# The small-$\omega$ expansion and the failure of the short-range LDA

## Definitions and the result

Hartree atomic units are used: energies are in hartree, lengths in bohr and the range-separation parameter $\omega>0$ in inverse bohr. The Coulomb interaction is split as

$$\frac1r=\frac{\operatorname{erfc}(\omega r)}{r}+v^{\rm lr}(r),\qquad v^{\rm lr}(r)=\frac{\operatorname{erf}(\omega r)}{r}.$$

Take a closed-shell Kohn–Sham determinant $\Phi$ of $N$ electrons in $N/2$ orthonormal spatial orbitals $\varphi_i$, held fixed as $\omega$ varies. Its density matrix is $\gamma(\mathbf r_1,\mathbf r_2)=2\sum_i\varphi_i(\mathbf r_1)\varphi_i^*(\mathbf r_2)$, its density is $n(\mathbf r)=\gamma(\mathbf r,\mathbf r)$, and its exchange hole is

$$h_x(\mathbf r_1,\mathbf r_2)=-\frac{|\gamma(\mathbf r_1,\mathbf r_2)|^2}{2n(\mathbf r_1)}\le 0 .$$

Orthonormality gives $\int|\gamma|^2d^3r_2=2n(\mathbf r_1)$, and hence the sum rule $\int h_x\,d^3r_2=-1$. With $r_{12}=|\mathbf r_1-\mathbf r_2|$, the short-range exchange energy and the moments of the hole are

$$E_x^{\rm sr}=\frac12\iint n(\mathbf r_1)\,h_x\,\frac{\operatorname{erfc}(\omega r_{12})}{r_{12}}\,d^3r_1d^3r_2,\qquad M_m=\iint n(\mathbf r_1)\,h_x\,r_{12}^m\,d^3r_1d^3r_2. \tag{1}$$

At $\omega=0$ the first expression is the full exchange energy $E_x$. A *finite system* here has finite $N$ and exponentially decaying orbitals, so that $M_m$ is finite for every $m\ge0$.

The local density approximation (LDA) is $E_x^{\rm sr,LDA}=\int n\,\varepsilon_x^{\rm sr}\,d^3r$. Here $\varepsilon_x^{\rm sr}$ is the short-range exchange energy per electron of the unpolarised uniform gas with Fermi wave number $k_F=(3\pi^2n)^{1/3}$, and $\varepsilon_x$ is its value at $\omega=0$.

Three statements are to be derived for $\omega\to0$.

**A.** In a finite system the correction to $E_x$ has odd powers only:

$$E_x^{\rm sr}=E_x+\frac{N\omega}{\sqrt\pi}+\frac{M_2\,\omega^3}{3\sqrt\pi}+O(\omega^5).$$

**B.** In a finite system with an excitation gap, the long-range correlation energy $E_c^{\rm lr}$ is of order $\omega^6$.

**C.** The uniform gas has the same linear term per electron, followed by an even power that the LDA carries into finite systems:

$$\varepsilon_x^{\rm sr}=\varepsilon_x+\frac{\omega}{\sqrt\pi}-\frac{3\omega^2}{2\pi k_F}+\dots$$

The parts beyond the linear term are written

$$\Delta=E_x^{\rm sr}-E_x-\frac{N\omega}{\sqrt\pi},\qquad \delta=\varepsilon_x^{\rm sr}-\varepsilon_x-\frac{\omega}{\sqrt\pi},\qquad \Delta^{\rm LDA}=\int n\,\delta\,d^3r .$$

### The model ion

For Li⁺ we assume two electrons in the hydrogenic orbital $\varphi=(Z^3/\pi)^{1/2}e^{-Zr}$, with the assumed exponent $Z$ = 3 equal to the nuclear charge. All numbers below belong to this model. Its Kohn–Sham potential is $-Z/r$, its density is $n=2\varphi^2$, and its hole is $h_x=-\varphi^2(\mathbf r_2)$.

### The meaning of long-range correlation

Let $\hat T$ be the kinetic energy and $\hat W=\sum_{i<j}v^{\rm lr}(r_{ij})$. Then $E_c^{\rm lr}$ is the minimum of $\langle\hat T+\hat W\rangle$ over antisymmetric states of density $n$, minus its value in $\Phi$. We take as a premise that $\Phi$ is a nondegenerate ground state with a gap and that perturbation theory at fixed density (Görling–Levy theory) holds order by order. Its leading term is of second order:

$$E_c^{\rm lr}=-\sum_{K\ne0}\frac{|\langle\Phi_K|\hat W-\hat V|\Phi\rangle|^2}{E_K-E_0}+\dots \tag{2}$$

The $\Phi_K$ are the excited Kohn–Sham states, with energies $E_K$. The one-body potential $\hat V$ keeps the density fixed to first order and is linear in $\hat W$.

For two electrons in one orbital, the potential $\int\varphi^2(\mathbf r')\,v^{\rm lr}(|\mathbf r-\mathbf r'|)\,d^3r'$ cancels every single excitation. Double excitations leave the density unchanged at first order, so this potential is the required one, and

$$E_c^{\rm lr}=-\sum_{a,b}\frac{W_{ab}^2}{\Omega_a+\Omega_b}+\dots,\qquad W_{ab}=\iint\varphi_a(\mathbf r_1)\varphi(\mathbf r_1)\,v^{\rm lr}(r_{12})\,\varphi_b(\mathbf r_2)\varphi(\mathbf r_2)\,d^3r_1d^3r_2. \tag{3}$$

The indexes $a$ and $b$ run independently over the empty orbitals, chosen real and including the continuum. The $\Omega_a$ are their excitation energies, and $\mathbf d_a=\langle\varphi_a|\mathbf r|\varphi\rangle$ denotes their transition dipoles.

## Route 1: moments of the hole in real space

### Step 1. Expand the interaction

The definition of the error function gives

$$v^{\rm lr}(r)=\frac{2\omega}{\sqrt\pi}\int_0^1e^{-\omega^2r^2t^2}\,dt .$$

> **Predict.** Which powers of $\omega$ appear when the exponential is expanded? How does the first term depend on $r$?

The integral is even in $\omega$ and the prefactor is odd, so the powers are odd. The first term is a constant:

$$v^{\rm lr}(r)=\frac{2\omega}{\sqrt\pi}-\frac{2\omega^3r^2}{3\sqrt\pi}+\frac{\omega^5r^4}{5\sqrt\pi}-\dots \tag{4}$$

To separate that constant, write $\operatorname{erfc}(\omega r)/r=1/r-2\omega/\sqrt\pi+\omega f(\omega r)$, where

$$f(x)=\frac2{\sqrt\pi}\int_0^1\left(1-e^{-x^2t^2}\right)dt=\frac2{\sqrt\pi}\sum_{k\ge1}\frac{(-1)^{k+1}x^{2k}}{k!\,(2k+1)} .$$

### Step 2. Integrate against the hole

> **Predict.** What must you know about the hole to find the contribution of the constant $-2\omega/\sqrt\pi$ to Eq. (1)?

The sum rule suffices. It gives $M_0=-N$, so the constant contributes $\tfrac12(-2\omega/\sqrt\pi)(-N)=N\omega/\sqrt\pi$, whatever the shape of the hole. What remains is

$$\Delta=\frac\omega2\iint n\,h_x\,f(\omega r_{12})\,d^3r_1d^3r_2\sim\frac1{\sqrt\pi}\sum_{k\ge1}\frac{(-1)^{k+1}M_{2k}\,\omega^{2k+1}}{k!\,(2k+1)}. \tag{5}$$

The sign $\sim$ denotes an asymptotic series, and Taylor's theorem justifies it. For $s\ge0$, the error of a truncated series for $e^{-s}$ has the sign of the first omitted term and does not exceed that term in size. Since $n\,h_x$ has one sign, both properties survive the integrations. In particular,

$$\frac{M_2\,\omega^3}{3\sqrt\pi}\le\Delta\le\min\left(0,\ \frac{M_2\,\omega^3}{3\sqrt\pi}-\frac{M_4\,\omega^5}{10\sqrt\pi}\right). \tag{6}$$

Equations (5) and (6) prove statement A. They also show that a finite second moment rules out an $\omega^2$ term.

### Step 3. Evaluate the moments for Li⁺

The two electrons are independently distributed with probability density $\varphi^2$, so $M_m=-2\langle r_{12}^m\rangle$. The one-electron moments are $\langle r^m\rangle=(m+2)!/[2(2Z)^m]$, which gives $\langle r^2\rangle=3/Z^2$ and $\langle r^4\rangle=45/(2Z^4)$.

> **Predict.** In $r_{12}^2=r_1^2+r_2^2-2\,\mathbf r_1\cdot\mathbf r_2$, does the cross term contribute to $M_2$? Does it contribute to $M_4$?

Its average vanishes, but $\langle(\mathbf r_1\cdot\mathbf r_2)^2\rangle=\langle r^2\rangle^2/3$, so it enters $M_4$:

$$\langle r_{12}^2\rangle=2\langle r^2\rangle=\frac6{Z^2},\qquad\langle r_{12}^4\rangle=2\langle r^4\rangle+\frac{10}3\langle r^2\rangle^2=\frac{75}{Z^4}.$$

Equation (5) becomes

$$\Delta=-\frac{4\omega^3}{\sqrt\pi\,Z^2}+\frac{15\,\omega^5}{\sqrt\pi\,Z^4}+O(\omega^7). \tag{7}$$

The full series diverges for every $\omega>0$. Jensen's inequality, applied to the average over $\mathbf r_2$, gives $\langle r_{12}^{2k}\rangle\ge\langle r^{2k}\rangle$, and the factor $(2k+2)!$ in this moment outgrows $k!\,(2k+1)$ times any $k$th power. The bounds (6) hold nonetheless.

### Step 4. Find the order of the correlation energy

> **Predict.** The interaction (4) starts at order $\omega$, and Eq. (2) is quadratic in the interaction. Does correlation start at $\omega^2$?

It does not. A constant has no matrix element between $\Phi$ and an orthogonal state, and it changes no density. The part of $\hat W$ that acts in Eq. (2) therefore starts at $\omega^3$, and so does $\hat V$. Second order gives $\omega^6$, and third order starts at $\omega^9$. This is statement B.

For Li⁺, insert Eq. (4) into Eq. (3). The terms $r_1^2$ and $r_2^2$ drop out, because each leaves an overlap of an empty orbital with $\varphi$. The cross term remains:

$$W_{ab}=\frac{4\omega^3}{3\sqrt\pi}\,\mathbf d_a\cdot\mathbf d_b+O(\omega^5). \tag{8}$$

### Step 5. Turn to the uniform gas

Summing plane waves over the Fermi sphere gives $\gamma=3n\,j_1(y)/y$, where $y=k_Fu$, $u=r_{12}$ and $j_1(y)=\sin y/y^2-\cos y/y$. With $n=k_F^3/(3\pi^2)$, the radial weight of the hole is

$$4\pi u^2h_x(u)=-\frac{6k_F}{\pi}\,j_1^2(k_Fu).$$

This hole obeys the sum rule, so Step 2 gives the linear term $\omega/\sqrt\pi$ per electron.

> **Predict.** Does this hole have a second moment? Which power of $\omega$ results if the second-moment integral is cut off at $u\approx1/\omega$?

At large $u$ the weight approaches $-6\cos^2(k_Fu)/(\pi k_Fu^2)$. After multiplication by $u^2$ it no longer decays, and the second moment diverges in proportion to the cutoff. A cutoff at $1/\omega$ thus turns $\omega^3$ into $\omega^2$.

To find the coefficient, keep $f$ unexpanded in Eq. (5) and substitute $x=\omega u$:

$$\delta=-\frac{3\omega^2}{\pi k_F}\int_0^\infty\left(\frac{\sin y}{y}-\cos y\right)^2\frac{f(x)}{x^2}\,dx,\qquad y=\frac{k_Fx}{\omega}. \tag{9}$$

The function $f(x)/x^2$ is positive and integrable. From $\int_0^\infty(1-e^{-x^2t^2})\,x^{-2}dx=\sqrt\pi\,t$ it follows that

$$\int_0^\infty\frac{f(x)}{x^2}\,dx=2\int_0^1t\,dt=1 .$$

> **Predict.** What replaces the squared bracket in Eq. (9) as $\omega\to0$?

The terms containing $\sin y/y$ vanish by dominated convergence. In $\cos^2y=\tfrac12(1+\cos2y)$, the oscillating part vanishes by the Riemann–Lebesgue lemma. The factor $\tfrac12$ is left, and

$$\lim_{\omega\to0}\frac{\delta}{\omega^2}=-\frac{3}{2\pi k_F}.$$

This is statement C for the gas.

### Step 6. Carry the term into a finite system

In the tail of a finite system $k_F\to0$, so $\omega/k_F$ is not uniformly small. The squared bracket in Eq. (9) is at most 4, however, which gives $|\delta|\le12\omega^2/(\pi k_F)$ at every density. The function $n/k_F\propto n^{2/3}$ is integrable for an exponentially decaying density. Dominated convergence then yields

$$\lim_{\omega\to0}\frac{\Delta^{\rm LDA}}{\omega^2}=-\frac3{2\pi}\int\frac{n}{k_F}\,d^3r<0. \tag{10}$$

By Eq. (6) the same limit for $\Delta$ is zero. The quadratic term of the LDA is therefore spurious.

## Route 2: the structure factor in wave-vector space

### Step 1. Write the interaction as a filter

This route starts again from Eqs. (1) to (3), with the Fourier representation

$$v^{\rm lr}(r)=\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\,e^{-q^2/4\omega^2}\,e^{i\mathbf q\cdot\mathbf r}. \tag{11}$$

Define the static structure factor of the determinant by

$$S(\mathbf q)=1+\frac1N\iint n\,h_x\,e^{i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)}\,d^3r_1d^3r_2=1-\frac2N\sum_{i,j}\left|\langle\varphi_j|e^{i\mathbf q\cdot\mathbf r}|\varphi_i\rangle\right|^2, \tag{12}$$

where $i$ and $j$ label occupied orbitals. By completeness, $S$ is the probability that a momentum kick $\mathbf q$ takes an electron out of the occupied space, averaged over the occupied orbitals. Hence $0\le S\le1$ and $S(0)=0$, the latter being the sum rule.

Let $\bar S(q)$ be the average of $S$ over directions. The volume element $4\pi q^2dq$ cancels the factor $1/q^2$ in Eq. (11), and Eq. (1) becomes

$$E_x^{\rm sr}=E_x+\frac N\pi\int_0^\infty e^{-q^2/4\omega^2}\left[1-\bar S(q)\right]dq. \tag{13}$$

> **Predict.** The Gaussian selects wave numbers of order $\omega$. Which power of $\omega$ does a term $q^m$ in the bracket produce?

Scaling $q$ by $\omega$ gives $\omega^{m+1}$:

$$G_m=\frac1\pi\int_0^\infty q^me^{-q^2/4\omega^2}dq=\frac{2^m}{\pi}\,\Gamma\!\left(\frac{m+1}2\right)\omega^{m+1}.$$

| $m$ | 0 | 1 | 2 | 3 | 4 |
|---|---|---|---|---|---|
| $G_m$ | $\omega/\sqrt\pi$ | $2\omega^2/\pi$ | $2\omega^3/\sqrt\pi$ | $8\omega^4/\pi$ | $12\omega^5/\sqrt\pi$ |

The 1 in the bracket gives $NG_0=N\omega/\sqrt\pi$, and $\bar S(0)=0$ leaves this term unchanged. The rest is

$$\Delta=-\frac N\pi\int_0^\infty e^{-q^2/4\omega^2}\,\bar S(q)\,dq. \tag{14}$$

Since $\bar S$ is bounded, Watson's lemma applies: the asymptotic series of $\Delta$ follows term by term from the small-$q$ series of $\bar S$. Even powers of $q$ give odd powers of $\omega$, and odd powers of $q$ give even powers of $\omega$.

### Step 2. Use the smoothness of a finite system

> **Predict.** Can $\bar S(q)$ contain an odd power of $q$ when the orbitals decay exponentially?

It cannot. The matrix elements in Eq. (12) can be differentiated under the integral any number of times, so $S$ has a Taylor expansion in the Cartesian components of $\mathbf q$. Terms of odd degree vanish in the average over directions, leaving $\bar S=s_2q^2+s_4q^4+\dots$ Thus $\Delta$ has the powers $\omega^3,\omega^5,\dots$ and no others.

The directional average of the exponential in Eq. (12) is $\sin(qr_{12})/(qr_{12})=1-q^2r_{12}^2/6+\dots$, so $s_2=-M_2/(6N)$. Then

$$\Delta=-Ns_2G_2+O(\omega^5)=\frac{M_2\,\omega^3}{3\sqrt\pi}+O(\omega^5),$$

which is statement A.

For Li⁺ the sum in Eq. (12) has one term, with $\langle\varphi|e^{i\mathbf q\cdot\mathbf r}|\varphi\rangle=(1+q^2/4Z^2)^{-2}$. Therefore

$$\bar S(q)=1-\left(1+\frac{q^2}{4Z^2}\right)^{-4}=\frac{q^2}{Z^2}-\frac{5q^4}{8Z^4}+\dots \tag{15}$$

The result $\Delta=-2G_2/Z^2+5G_4/(4Z^4)+\dots$ reproduces both coefficients of Eq. (7) without the use of any moment of $r_{12}$.

### Step 3. Count powers in the correlation energy

By Eq. (11), $\hat W$ is a Gaussian-weighted integral of the operator $\sum_{i<j}e^{i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)}$.

> **Predict.** At which power of $q$ do the matrix elements of this operator between $\Phi$ and an excited state begin, once directions are averaged?

At $q=0$ the operator is a number, and those elements vanish. The linear term averages to zero. They therefore begin at $q^2$, which the filter turns into $G_2\propto\omega^3$. Equation (2) squares this, giving statement B.

For Li⁺, orthogonality gives $\langle\varphi_a|e^{\pm i\mathbf q\cdot\mathbf r}|\varphi\rangle=\pm i\,\mathbf q\cdot\mathbf d_a+O(q^2)$. The element $W_{ab}$ contains one such factor of each sign. Their product $(\mathbf q\cdot\mathbf d_a)(\mathbf q\cdot\mathbf d_b)$ averages to $q^2\,\mathbf d_a\cdot\mathbf d_b/3$, so to leading order

$$W_{ab}=\frac23\,G_2\,\mathbf d_a\cdot\mathbf d_b=\frac{4\omega^3}{3\sqrt\pi}\,\mathbf d_a\cdot\mathbf d_b,$$

in agreement with Eq. (8).

### Step 4. Displace the Fermi sphere

In the gas a kick takes the plane wave $\mathbf k$ to $\mathbf k+\mathbf q$. Thus $S$ is the fraction of the displaced Fermi sphere that lies outside the original sphere.

> **Predict.** For a small displacement, is this fraction proportional to $q$ or to $q^2$?

It is proportional to $q$: the displaced sphere uncovers a volume $\pi k_F^2q$ out of $4\pi k_F^3/3$. For any $q\le2k_F$ the overlap consists of two caps, of total volume $2\pi\int_{q/2}^{k_F}(k_F^2-p^2)\,dp$. Hence

$$S(q)=\frac{3q}{4k_F}-\frac{q^3}{16k_F^3}\quad(q\le2k_F),\qquad S(q)=1\quad(q\ge2k_F). \tag{16}$$

The term in $q=|\mathbf q|$ is a cusp at the origin. A hole with a finite second moment would make $S$ twice differentiable there, so the cusp shows that this moment does not exist. In Eq. (14) the cusp contributes, per electron,

$$-\frac{3}{4k_F}\,G_1=-\frac{3\omega^2}{2\pi k_F},$$

which is statement C. Integrating both pieces of Eq. (16) in full gives, with $\kappa=k_F/\omega$,

$$\delta=-\frac{3\omega^2}{2\pi k_F}+\frac{\omega^4}{2\pi k_F^3}+\left(\frac{\omega^2}{\pi k_F}-\frac{\omega^4}{2\pi k_F^3}\right)e^{-\kappa^2}-\frac{\omega}{\sqrt\pi}\operatorname{erfc}\kappa. \tag{17}$$

The last two terms vanish faster than any power as $\omega\to0$ at fixed $k_F$. The gas therefore has no $\omega^3$ term.

### Step 5. Integrate over the density

> **Predict.** Can the $\omega^2$ and $\omega^4$ terms of Eq. (17) each be multiplied by $n$ and integrated over a finite system?

The first can. Equation (16) gives $0\le S\le3q/(4k_F)$ for all $q$, so $|\delta|\le3\omega^2/(2\pi k_F)$ at every density, and dominated convergence gives Eq. (10) again. The second cannot: $n/k_F^3=1/(3\pi^2)$ is a constant, whose integral over all space diverges.

## The two results applied to Li⁺

### Exchange

As $\omega\to\infty$, $E_x^{\rm sr}$ vanishes, and Eq. (13) gives $E_x=-(N/\pi)\int_0^\infty(1-\bar S)\,dq$. Equations (15) and (16) then yield $E_x=-5Z/8$ and $\varepsilon_x=-3k_F/(4\pi)$.

The local Fermi wave number of the model is $k_F=k_0e^{-2Zr/3}$, with $k_0=(6\pi)^{1/3}Z$. The radial integrals are $\int nk_F\,d^3r=27k_0/32$ and $\int(n/k_F)\,d^3r=27/(4k_0)$. Therefore

$$E_x^{\rm sr}=-\frac{5Z}8+\frac{2\omega}{\sqrt\pi}-\frac{4\omega^3}{\sqrt\pi\,Z^2}+\dots,\qquad E_x^{\rm sr,LDA}=-\frac{81k_0}{128\pi}+\frac{2\omega}{\sqrt\pi}-\frac{81\,\omega^2}{8\pi k_0}+\dots$$

> **Predict.** Both $\Delta$ and $\Delta^{\rm LDA}$ vanish as $\omega\to0$. What happens to their ratio?

It diverges as $81Z^2/(32\sqrt\pi\,k_0\,\omega)$, that is, as 1.61$/\omega$. In the table, $\Delta$ comes from quadrature of Eq. (14) with Eq. (15), and $\Delta^{\rm LDA}$ from quadrature of Eq. (17) over the density. Energies are in hartree.

| $\omega$ (bohr⁻¹) | $\Delta$ | Cubic term | $\Delta^{\rm LDA}$ | Quadratic term | $\Delta^{\rm LDA}/\Delta$ |
|---|---|---|---|---|---|
| 0.03 | −6.77 × 10⁻⁶ | −6.77 × 10⁻⁶ | −3.63 × 10⁻⁴ | −3.63 × 10⁻⁴ | 53.6 |
| 0.1 | −2.50 × 10⁻⁴ | −2.51 × 10⁻⁴ | −0.00400 | −0.00404 | 16.0 |
| 0.3 | −0.00653 | −0.00677 | −0.0348 | −0.0363 | 5.33 |
| 1.0 | −0.182 | −0.251 | −0.335 | −0.404 | 1.85 |

> **Predict.** A range-separated hybrid adds the orbital long-range exchange $E_x-E_x^{\rm sr}$ to $E_x^{\rm sr,LDA}$. At which order does this sum first depend on $\omega$?

The linear terms cancel because both holes obey the sum rule. The sum is $E_x^{\rm LDA}+\Delta^{\rm LDA}-\Delta$, where $E_x^{\rm LDA}$ is the LDA value at $\omega=0$, so it first changes at order $\omega^2$, through the spurious term. In the model, $E_x^{\rm LDA}$ = −1.608 hartree lies above $E_x$ = −1.875 hartree. The negative quadratic term thus begins by reducing this offset, although it has no counterpart in $E_x^{\rm sr}$.

The curves of $-\Delta$ and $-\Delta^{\rm LDA}$ against $\omega$ draw apart on logarithmic axes as $\omega$ falls, because the first approaches the cubic term, with slope 3, and the second the spurious quadratic term, with slope 2. Both are plotted for the model ion with $Z$ = 3. At larger $\omega$ each falls below its leading term, and their ratio shrinks to 1.85 at $\omega$ = 1.0 bohr⁻¹.

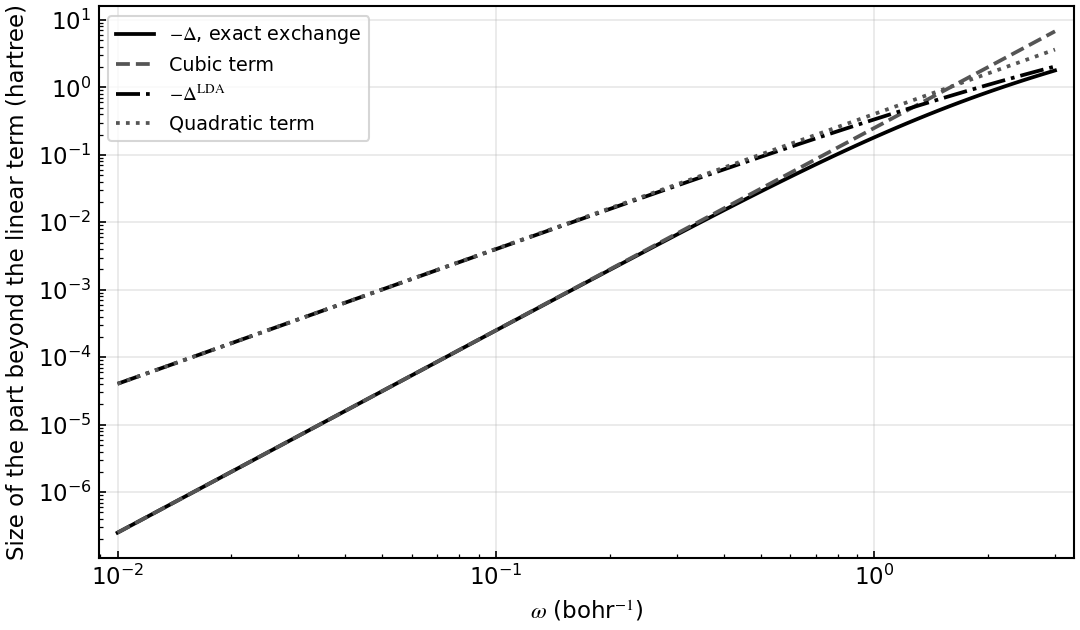

### Correlation

Insert Eq. (8) into Eq. (3). By spherical symmetry the mixed Cartesian terms vanish and the three directions contribute equally. With $z_a$ the $z$ component of $\mathbf d_a$,

$$E_c^{\rm lr}=-\frac{16\,C}{3\pi}\,\omega^6+\dots,\qquad C=\sum_{a,b}\frac{z_a^2z_b^2}{\Omega_a+\Omega_b}.$$

> **Predict.** Could $C$ be zero or infinite, so that the leading power is not $\omega^6$?

Completeness gives $\sum_az_a^2=\langle z^2\rangle=1/Z^2$, and the hydrogenic spectrum has $\Omega_a\ge3Z^2/8$. Hence $C\le4/(3Z^6)$. The Thomas–Reiche–Kuhn sum rule, $\sum_a\Omega_az_a^2=\tfrac12$, makes the weighted mean of $\Omega_a+\Omega_b$ equal to $Z^2$. Jensen's inequality for the reciprocal then gives $C\ge1/Z^6$.

The coefficient is thus finite and nonzero. The limit of $-E_c^{\rm lr}/\omega^6$ lies between 0.00233 and 0.00310 hartree bohr⁶.

## What each route assumes

**Both routes** use the error-function splitting, a closed-shell determinant that does not change with $\omega$, and orthonormal orbitals, from which the sum rule follows. The gas is infinite and unpolarised, with a sharp Fermi sphere. Passing from the gas to the LDA energy of a finite system requires $\int n^{2/3}d^3r$ to be finite.

For statement B, both take Eq. (2) as their starting point. They assume a nondegenerate ground state, a gap, and a fixed-density perturbation series whose terms can be expanded in $\omega$. They differ in how they evaluate its matrix elements.

**Route 1** assumes finite moments of the hole: $M_2$ and $M_4$ for statement A with its $O(\omega^5)$ remainder, and all even moments for the whole odd series. It uses the fixed sign of $h_x$ to obtain the bounds (6) at every $\omega$. For the gas it needs the hole in real space, whose tail $\cos^2(k_Fu)/u^4$ fixes both the power and the coefficient of the spurious term.

**Route 2** assumes that $\bar S$ is bounded and has an expansion in powers of $q$ at the origin. Exponential decay of the orbitals makes that expansion even. The route uses neither the sign of the hole nor its form in real space. For the gas it needs the overlap of two Fermi spheres, which gives the slope $3/(4k_F)$ of the cusp and the closed form (17).

The premises meet in the relation $s_2=-M_2/(6N)$: a finite second moment of the hole makes $\bar S$ start quadratically. A finite system has both properties and the uniform gas has neither, so the short-range LDA reproduces the term $N\omega/\sqrt\pi$ and departs from the expansion of $E_x^{\rm sr}-E_x$ at order $\omega^2$.